Question: Why does the last indium leave at a finite temperature, and how much is left at the rate maximum?

I heat an InP surface that carries indium droplets and raise the temperature linearly in time. I describe the loss of indium by a rate K(T) θⁿ with 0 < n < 1, where θ is the amount of indium on the surface. I have read that n = 1/2 belongs to flat islands losing atoms from their edges and n = 2/3 to three-dimensional islands. How do these orders arise, why does the layer vanish at a finite temperature, and why is the amount left at the rate maximum θ₀ n^(1/(1−n)) to leading order?

Answer

The linear size L of an island is the variable that makes this simple. It is proportional to θ^(1−n), and at the rate maximum it has fallen to n times its initial value, to leading order in kT/E. This gives θ₀/4 for flat islands and 8θ₀/27 for three-dimensional ones. The derivation follows.

1. Premises and conventions

a) The surface carries N islands per unit area. They are equal in size, and N stays fixed until they vanish together.

b) Each island keeps its shape while it shrinks. Flat islands also keep their height.

c) Atoms leave from the edge of a flat island, or from the free surface of a three-dimensional one. The loss per unit edge length or per unit surface area is J(T) = J₀ exp(−E/kT), with E > 0 and J₀ independent of temperature and island size.

d) Nothing returns from the gas, islands do not exchange atoms, and the substrate neither supplies nor absorbs them.

e) The temperature is T = T₀ + βt with β > 0.

The coverage θ is the number of island atoms per unit surface area divided by a fixed reference density c. It is therefore dimensionless, and K has the unit of inverse time. The symbol k is the Boltzmann constant, and x = E/kT. The size L is treated as continuous.

2. Where the order n comes from

Let d = 2 for flat islands and d = 3 for three-dimensional ones. With fixed shape, an island holds m L^d atoms and has an active boundary a L^(d−1), where m and a are constants. Hence

θ = N m L^d / c,
dθ/dt = −N J a L^(d−1) / c.

Solving the first line for L gives L = (cθ/(Nm))^(1/d). Inserting this in the second gives

dθ/dt = −K(T) θⁿ, with n = (d−1)/d and K = J a (N/c)^(1/d) m^(−n).   (1)

So n = 1/2 for d = 2 and n = 2/3 for d = 3. Since N, a, m and c are constants, K has the same temperature dependence as J:

K(T) = K₀ exp(−E/kT).

Also 1/d = 1−n, so that

L/L₀ = (θ/θ₀)^(1−n).   (2)

3. The layer vanishes at a finite temperature

With dT = β dt, equation (1) becomes dθ/dT = −(K/β) θⁿ. As long as θ > 0, division by θⁿ gives

d[θ^(1−n)]/dT = (1−n) θ^(−n) dθ/dT = −(1−n) K/β.

Integration from T₀, where θ = θ₀, gives

θ^(1−n) = θ₀^(1−n) − (1−n) Φ(T), with Φ(T) = (1/β) ∫ K(T′) dT′ from T₀ to T.   (3)

K is positive and increases with temperature, so Φ(T) ≥ K(T₀)(T−T₀)/β, which grows without bound. Φ is also continuous and strictly increasing. There is therefore one finite temperature Tv at which

(1−n) Φ(Tv) = θ₀^(1−n).   (4)

There θ reaches zero. It stays there, because θ cannot be negative and equation (1) does not let it increase.

The condition n < 1 matters here. For n = 1 the same integration gives θ = θ₀ exp(−Φ), which is positive at every finite temperature.

Subtracting (3) from (4) also gives the end of the desorption curve:

θ^(1−n) = ((1−n)/β) ∫ K(T′) dT′ from T to Tv.

As T approaches Tv from below, the right side is proportional to Tv−T. The rate Kθⁿ then goes to zero as (Tv−T)^(n/(1−n)). This is linear for n = 1/2 and quadratic for n = 2/3.

4. The rate has one maximum

Let r = Kθⁿ. Since d(ln K)/dT = E/(kT²), differentiation of ln r gives

d(ln r)/dT = E/(kT²) + (n/θ) dθ/dT = E/(kT²) − (n K/β) θ^(n−1).   (5)

The first term decreases with temperature. In the second, K increases, and θ^(n−1) increases too because θ decreases and n−1 is negative. The whole right side is therefore strictly decreasing. It tends to −∞ at Tv, where θ goes to zero.

Let the ramp start cold enough that (5) is positive at T₀:

n K(T₀) kT₀²/(βE) < θ₀^(1−n).

Then (5) has one zero, at a temperature Tp between T₀ and Tv, and the rate is largest there. With θp = θ(Tp), the zero means

θp^(1−n) = n K(Tp) kTp²/(βE).   (6)

5. The temperature integral

To compare (6) with (3) we need Φ(Tp). Substitute u = E/kT′, so dT′ = −(E/k) du/u². Then

∫ exp(−E/kT′) dT′ from 0 to T = (E/k) ∫ exp(−u)/u² du from x to ∞.

Next put u = x+s. Because (E/k)/x² = kT²/E, the result is

∫ exp(−E/kT′) dT′ from 0 to T = (kT²/E) exp(−x) g(x),

g(x) = ∫ exp(−s) (1+s/x)^(−2) ds from 0 to ∞.   (7)

For y > 0,

1−2y < (1+y)^(−2) < 1−2y+3y².

Both inequalities follow on multiplying by (1+y)²: the left product is 1−3y²−2y³, which is below 1, and the right product is 1+4y³+3y⁴, which is above 1. Set y = s/x and integrate with the weight exp(−s). The integrals of s exp(−s) and s² exp(−s) are 1 and 2, so

1 − 2/x < g(x) < 1 − 2/x + 6/x².   (8)

Moreover g(x) < 1 for every x > 0, since (1+s/x)^(−2) < 1 for s > 0.

The ramp starts at T₀ and not at zero, so the part below T₀ must be subtracted. With xp = E/kTp and x₀ = E/kT₀,

Φ(Tp) = [K(Tp) kTp²/(βE)] G,

G = g(xp) − δ,
δ = [T₀² K(T₀) / (Tp² K(Tp))] g(x₀).   (9)

Since Φ(Tp) and δ are positive, 0 < G < 1.

6. The coverage at the maximum

Equations (6) and (9) together give Φ(Tp) = G θp^(1−n)/n. Put this in (3) at T = Tp:

θ₀^(1−n) = θp^(1−n) + (1−n) G θp^(1−n)/n = θp^(1−n) [n + (1−n)G]/n.

Solving for the ratio,

θp/θ₀ = { n / [n + (1−n)G] }^(1/(1−n)).   (10)

No approximation has been made so far. Now let xp → ∞ and δ → 0: the activation energy is large compared with kTp, and the ramp starts cold. By (8) and (9), G → 1, the denominator becomes 1, and

θp/θ₀ → n^(1/(1−n)).   (11)

The two island types give

flat islands, n = 1/2: θp = θ₀ (1/2)² = θ₀/4,
three-dimensional islands, n = 2/3: θp = θ₀ (2/3)³ = 8θ₀/27.

By (2), both cases say the same thing about size: Lp/L₀ → n. A flat island has shrunk to half its initial width, and a three-dimensional one to two thirds.

Equation (10) also gives the sign and size of the first correction. Because G < 1, the coverage at the maximum lies above the limiting value. Write n+(1−n)G = 1−(1−n)(1−G). To first order in 1−G, raising this to the power −1/(1−n) gives 1+(1−G). If δ is small compared with 1/xp, then 1−G = 2/xp to first order by (8), and

θp/θ₀ ≈ n^(1/(1−n)) (1 + 2kTp/E).   (12)

The relative correction does not depend on n at this order.

7. How far the end lies above the maximum

Measure temperature from the maximum by s = (T−Tp)E/(kTp²), so T = Tp(1+s/xp). Then

K(T)/K(Tp) = exp[s/(1+s/xp)],

which tends to exp(s) at fixed s as xp → ∞. In the same limit T²/Tp² → 1. The integral in (7), with the part below T₀ dropped as δ → 0, therefore gives Φ(T)/Φ(Tp) → exp(s).

From (6), (9) and (11), Φ(Tp) → θ₀^(1−n). Equation (3) becomes

θ/θ₀ = [1 − (1−n) exp(s)]^(1/(1−n)).   (13)

At s = 0 this returns (11). It reaches zero at exp(s) = 1/(1−n), so to leading order

Tv − Tp = (kTp²/E) ln[1/(1−n)].   (14)

The logarithm is ln 2 for flat islands and ln 3 for three-dimensional ones.

8. Numerical illustration: indium droplets on InP

Take equal hemispherical droplets of radius R, so n = 2/3. The InP surface enters through premise (d), as a support that neither supplies nor absorbs indium. A hemisphere has volume 2πR³/3 and free surface 2πR². If each atom in the liquid occupies a constant volume Ω, the volume balance is

2πR² dR/dt = −JΩ 2πR², hence dR/dt = −u(T), with u = JΩ = u₀ exp(−E/kT).

The conditions are:

initial radius R₀ = 30 nm
droplet density N = 10⁹ cm⁻²
starting temperature T₀ = 600 K
heating rate β = 0.5 K/s

The model uses an assumed activation energy E = 2.5 eV and an assumed prefactor u₀ = 10⁴ m/s. The results below are those of this model.

Integration of dR/dt over the ramp gives

R/R₀ = 1 − [u₀/(βR₀)] [H(T) − H(T₀)],

H(T) = T exp(−x) − (E/k) E₁(x), where E₁(x) = ∫ exp(−u)/u du from x to ∞.

H is the integral in (7), integrated once by parts. The desorption rate is proportional to R² u. Setting the derivative of its logarithm to zero gives the condition for the maximum:

E/(kTp²) = 2u(Tp)/(βRp).

Solving these equations numerically, without the leading-order limit, gives:

temperature of the rate maximum: Tp = 916.1 K
temperature at which the droplets vanish: Tv = 948.2 K
radius at the maximum: Rp = 20.4 nm
shrinking speed at the maximum: u(Tp) = 0.176 nm/s
fraction of indium left at the maximum: (Rp/R₀)³ = 0.3141

The leading-order fraction is 8/27 = 0.2963. The full value lies above it, as (10) requires. Here E/kTp = 31.7, and the corrected formula (12) gives 0.3150. The cold-start term is δ = 2.3 × 10⁻⁸.

Spread evenly over the surface, the initial droplets would form a film of thickness 0.565 nm. At the rate maximum, the equivalent of 0.178 nm is left.

The full solution puts the end of desorption 32.1 K above the maximum, and (14) gives 31.8 K. At the stated heating rate, the remaining indium disappears within 64.2 s after the maximum. In this model, stopping the ramp at the rate maximum would therefore leave a fraction 0.314 of the indium on the surface at that moment, and complete removal in the ramp requires heating on to Tv.

The integration of dR/dt over the ramp is plotted here as the relative radius R/R₀, the fraction of indium left (R/R₀)³ and the desorption rate divided by its maximum, for R₀ = 30 nm, T₀ = 600 K, β = 0.5 K/s, E = 2.5 eV and u₀ = 10⁴ m/s. The radius falls ever more steeply and reaches zero at Tv, where the amount left and the rate also vanish. At the rate maximum, Tp, the radius is still 0.680 of its initial value, but only 0.314 of the indium is left.

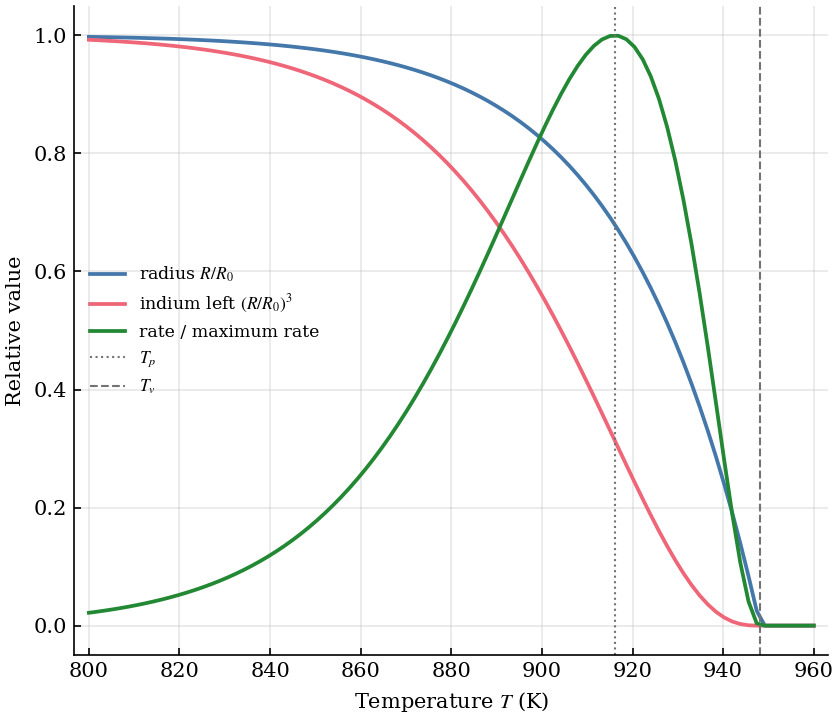

